\section{Constant line tension in the ripening of dislocation loops}

Consider circular dislocation loops that exchange atoms through the surrounding crystal. A loop has radius $R$, and the loops differ in nothing but radius. With the growth law
\begin{equation}
\frac{dR}{dt}=A\left(\frac{1}{R_c}-\frac{1}{R}\right),
\label{eq:law}
\end{equation}
constant $A$ and conserved total loop area, the limiting density in $u=R/R_c$ is
\begin{equation}
p_0(u)=\frac{8e^2u}{(2-u)^4}\exp\left(-\frac{4}{2-u}\right),\qquad 0<u<2,
\label{eq:p0}
\end{equation}
and zero above $u=2$, while $R_c^2$ grows at the rate $A/2$. The constancy of $A$ rests on one assumption about energy: a unit length of dislocation line costs the same in a small loop as in a large one. This section locates that assumption, replaces it by a logarithmic line energy, and derives the first correction.

\subsection{Where the assumption enters}

Let $\sigma$ be the number of GaAs formula units per area of loop, so that a loop holds $n=\pi R^2\sigma$ of them. Let each unit length of line take up formula units at a rate proportional to the difference between the chemical potential $\mu_m$ of the surroundings and that of the loop, $\mu(R)=dE/dn$. Since $dn/dt=2\pi R\sigma\,dR/dt$, the factor $R$ cancels and
\begin{equation}
\frac{dR}{dt}=M\left[\mu_m-\mu(R)\right],
\label{eq:mob}
\end{equation}
with $M$ independent of $R$. If the line tension $T$ is constant, the loop energy is $E=2\pi RT$, hence $\mu(R)=T/(\sigma R)$. Defining $R_c$ by $\mu_m=\mu(R_c)$ gives Eq.~(\ref{eq:law}) with $A=MT/\sigma$. The assumption thus enters through the loop energy $E(R)=2\pi RT$.

\subsection{The limiting density for constant tension}

Introduce the scaled time $\tau$ and the growth parameter $\kappa$ by
\begin{equation}
d\tau=\frac{A\,dt}{R_c^2},\qquad
\kappa=\frac{d\ln R_c}{d\tau}=\frac{R_c}{A}\frac{dR_c}{dt}.
\end{equation}
The scaled radius of a loop then moves with velocity
\begin{equation}
v(u)=\frac{du}{d\tau}=1-\frac1u-\kappa u .
\end{equation}
Let $N$ be the number of loops and $G(u)$ the fraction with scaled radius above $u$, so that $p=-G'$ and $G(0)=1$. For a self-similar distribution, conserved area means $N\propto R_c^{-2}$, or $d\ln N/d\tau=-2\kappa$. No loops are nucleated, so $NG(u)$ changes by the flux $Npv$ through $u$. Therefore
\begin{equation}
v\,G'=2\kappa\,G .
\label{eq:G}
\end{equation}

For $\kappa>1/4$ the velocity is negative at every $u$. At large $u$ it approaches $-\kappa u$, so $G\propto u^{-2}$ and the total area diverges. For $\kappa<1/4$ the velocity has a simple zero at the end of the distribution, and $G$ vanishes there as a power. The limiting distribution is selected by the condition that $G$ vanish faster than any power at a finite end point. This requires a double zero of $v$, which gives $\kappa=1/4$, an end point at $u=2$, and
\begin{equation}
v=-\frac{(2-u)^2}{4u},\qquad
G_0(u)=\frac{4}{(2-u)^2}\exp\left(-\frac{2u}{2-u}\right).
\label{eq:G0}
\end{equation}
Differentiation of $-G_0$ gives Eq.~(\ref{eq:p0}), and $d(R_c^2)/dt=2\kappa A=A/2$.

\subsection{Logarithmic line energy}

The elastic energy of a dislocation loop contains the logarithm of its size. For $R\gg\rho$ write
\begin{equation}
E(R)=2\pi R\,T_0\ln\frac{R}{\rho},
\end{equation}
where the effective core radius $\rho$ absorbs the core energy and the numerical factors of the loop geometry. Then
\begin{equation}
\mu(R)=\frac{T_0}{\sigma R}\left(\ln\frac{R}{\rho}+1\right).
\end{equation}
Set
\begin{equation}
L=\ln\frac{R_c}{\rho}+1,\qquad \varepsilon=\frac1L,\qquad
a=\frac{MT_0}{\sigma},\qquad A_L=aL .
\end{equation}
With $\mu_m=\mu(R_c)$ as before, Eq.~(\ref{eq:mob}) becomes
\begin{equation}
\frac{dR}{dt}=A_L\left(\frac1{R_c}-\frac{1+\varepsilon\ln u}{R}\right).
\label{eq:newlaw}
\end{equation}
Two things have changed. The coefficient $A_L$ follows the critical radius, and loops of different size at the same moment have different line tensions. The small parameter is $\varepsilon$.

This parameter drifts during the anneal. Using $A_L$ in the definitions of $\tau$ and $\kappa$, one has $dL/d\tau=\kappa$ and hence $d\varepsilon/d\tau=-\kappa\varepsilon^2$. The drift is of second order. To first order the distribution is therefore found at fixed $\varepsilon$, with Eq.~(\ref{eq:G}) and the same selection condition.

\subsection{Correction to the growth rate}

The velocity is now $v=-D(u)/u$, where
\begin{equation}
D(u)=\kappa u^2-u+1+\varepsilon\ln u .
\end{equation}
A double zero at $u_*$ requires $D(u_*)=0$ and $D'(u_*)=0$. The second condition gives $2\kappa u_*^2=u_*-\varepsilon$, and substitution in the first gives
\begin{equation}
u_*=2-\varepsilon+2\varepsilon\ln u_*,\qquad
\kappa=\frac{u_*-\varepsilon}{2u_*^2}.
\end{equation}
To first order in $\varepsilon$,
\begin{equation}
u_*=2+\varepsilon(2\ln2-1),\qquad
\kappa=\frac14\left(1-\varepsilon\ln2\right).
\label{eq:kappa}
\end{equation}
The growth law of the critical radius follows from $d(R_c^2)/dt=2\kappa A_L$:
\begin{equation}
\frac{d(R_c^2)}{dt}=\frac{A_L}{2}\left(1-\varepsilon\ln2\right)
=\frac a2\left(L-\ln2\right).
\label{eq:rate}
\end{equation}
The term $\ln2$ comes from the end of the distribution: a loop with $R=2R_c$ has a logarithm larger by $\ln2$ than the critical loop. Its chemical potential is raised accordingly, and it grows more slowly.

\subsection{Correction to the size distribution}

Equation~(\ref{eq:G}) gives $\ln G=-\int_0^u 2\kappa w\,dw/D(w)$. Expansion with Eq.~(\ref{eq:kappa}) yields
\begin{equation}
G(u)=G_0(u)\left[1+\varepsilon g(u)\right],\qquad
g(u)=8\int_0^u\frac{w\left[\ln w+(1-w)\ln2\right]}{(2-w)^4}\,dw .
\label{eq:g}
\end{equation}
The energy law holds for $R\gg\rho$, but the integrand vanishes as $w\ln w$ at small $w$. The range $w<\rho/R_c$ thus contributes a term of order $(\rho/R_c)^2\ln(R_c/\rho)$, which is dropped. Integration by parts gives
\begin{equation}
g(u)=\frac13\left\{\frac{u^2\left[(6-u)\ln u+(6-5u)\ln2\right]}{(2-u)^3}
-\frac{2u}{(2-u)^2}-\ln\left(1-\frac u2\right)\right\}.
\label{eq:gclosed}
\end{equation}
The corrected density is
\begin{equation}
p(u)=p_0(u)\left[1+\varepsilon g(u)\right]-\varepsilon G_0(u)g'(u).
\end{equation}
As $u\to2$, $g$ grows as $(8\ln2-4)/(2-u)^2$, which reflects the outward shift of the end point. The pointwise expansion therefore applies where $\varepsilon\ll(2-u)^2$.

The mean radius has a simpler correction. Conservation of area requires the average of $R\,dR/dt$ over all loops to vanish, so Eq.~(\ref{eq:newlaw}) gives
\begin{equation}
\langle u\rangle=1+\varepsilon\langle\ln u\rangle .
\end{equation}
To first order the average on the right is taken with $p_0$. The substitution $x=2u/(2-u)$ turns $p_0\,du$ into $\frac14x(x+2)e^{-x}dx$, and $\ln u=\ln2+\ln x-\ln(x+2)$. The two integrals needed are
\begin{align}
\frac14\int_0^\infty x(x+2)e^{-x}\ln x\,dx&=\frac54-\gamma_E,\\
\frac14\int_0^\infty x(x+2)e^{-x}\ln(x+2)\,dx&=\ln2+\frac34,
\end{align}
where $\gamma_E$ is Euler's constant. The second follows by parts, since $-(x+2)^2e^{-x}$ is an antiderivative of $x(x+2)e^{-x}$. Hence
\begin{equation}
\langle u\rangle=1-\varepsilon\left(\gamma_E-\frac12\right).
\label{eq:mean}
\end{equation}
For constant tension the critical radius equals the mean radius; the logarithm places the mean slightly below it.

\subsection{Size of the correction in annealed GaAs}

Take a model loop population in implanted GaAs, annealed at 900~$^\circ$C for 7200~s. Let the limiting distribution be established at the start, with an assumed critical radius $R_0=20$~nm. The effective core radius is assumed to be $\rho=0.2$~nm, and the initial coefficient at the annealing temperature is assumed to be $A_0=0.3$~nm$^2$/s. The mobility $M$ enters $A_0$ but cancels from $\varepsilon$, which depends on $R_c/\rho$ alone.

At the start $L_0=5.61$ and $\varepsilon=0.178$. By Eq.~(\ref{eq:rate}) the growth rate of $R_c^2$ is below $A_0/2$ by 12.4\%.

The effect on the final radius also includes the growth of $L$. Relative to the rate $A_0/2$ of the constant-tension law, Eq.~(\ref{eq:rate}) gives
\begin{equation}
\frac{2}{A_0}\frac{d(R_c^2)}{dt}=1+\frac{1}{L_0}\ln\frac{R_c}{2R_0}.
\end{equation}
The two contributions cancel when $R_c=2R_0$; below that radius the corrected growth is slower. With $r=R_c/R_0$ and $C=L_0-\ln2$, integration gives
\begin{equation}
\frac{at}{2R_0^2}=\int_1^r\frac{2s\,ds}{C+\ln s}
=2e^{-2C}\left[\mathrm{Ei}(2C+2\ln r)-\mathrm{Ei}(2C)\right],
\end{equation}
where $\mathrm{Ei}$ is the exponential integral and $a=A_0/L_0$. The solution at the end of the anneal is $R_c=37.7$~nm. The constant-tension law, $R_c^2=R_0^2+A_0t/2$, gives 38.5~nm. The corrected radius is lower by 2.1\%, because the rise of $L$ offsets part of the initial deficit.

At the end $\varepsilon=0.160$, and Eq.~(\ref{eq:mean}) puts the mean radius at 37.2~nm, which is 1.2\% below $R_c$. To first order in $\varepsilon$, the fractions of loops above three scaled radii, from Eqs.~(\ref{eq:G0}) and (\ref{eq:g}), are as follows.
\begin{center}
\begin{tabular}{cccc}
\hline
$u$ & $G_0(u)$ & $g(u)$ & $G_0(1+\varepsilon g)$\\
\hline
$1/2$ & 0.913 & −0.0865 & 0.900\\
$1$ & 0.541 & −0.205 & 0.524\\
$3/2$ & 0.0397 & 1.17 & 0.0471\\
\hline
\end{tabular}
\end{center}
The first-order term raises the fraction above $u=3/2$ by 18.8\% of its constant-tension value and lowers the fraction above $u=1$. At $u=3/2$, however, $\varepsilon$ exceeds half of $(2-u)^2$, so the first-order term is only an estimate there. Integration of Eq.~(\ref{eq:G}) from $u=\rho/R_c$ at the same fixed $\varepsilon$, without expansion and with $\kappa$ from the double zero of $D$, gives a rise of 20.7\%. For this model anneal, the logarithm in the line energy thus changes the large-loop tail by a greater relative amount than it changes either the mean scaled radius or the final critical radius.

The integration of Eq.~(\ref{eq:G}) without expansion can be compared with the first-order result at other scaled radii as well. The plot shows the fraction $G$ of loops above $u$, divided by its constant-tension value $G_0$, for both calculations at the end of the anneal, with $\varepsilon=0.160$ held fixed. Both curves lie below the constant-tension line at $u=1$ and above it at $u=3/2$.

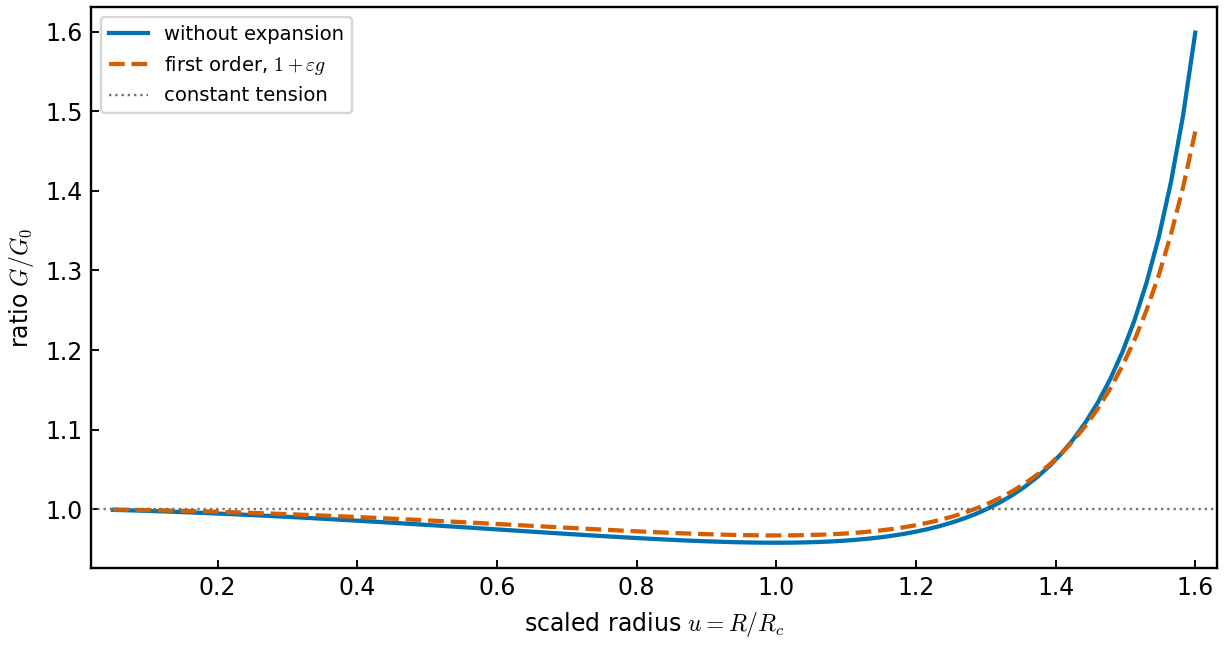

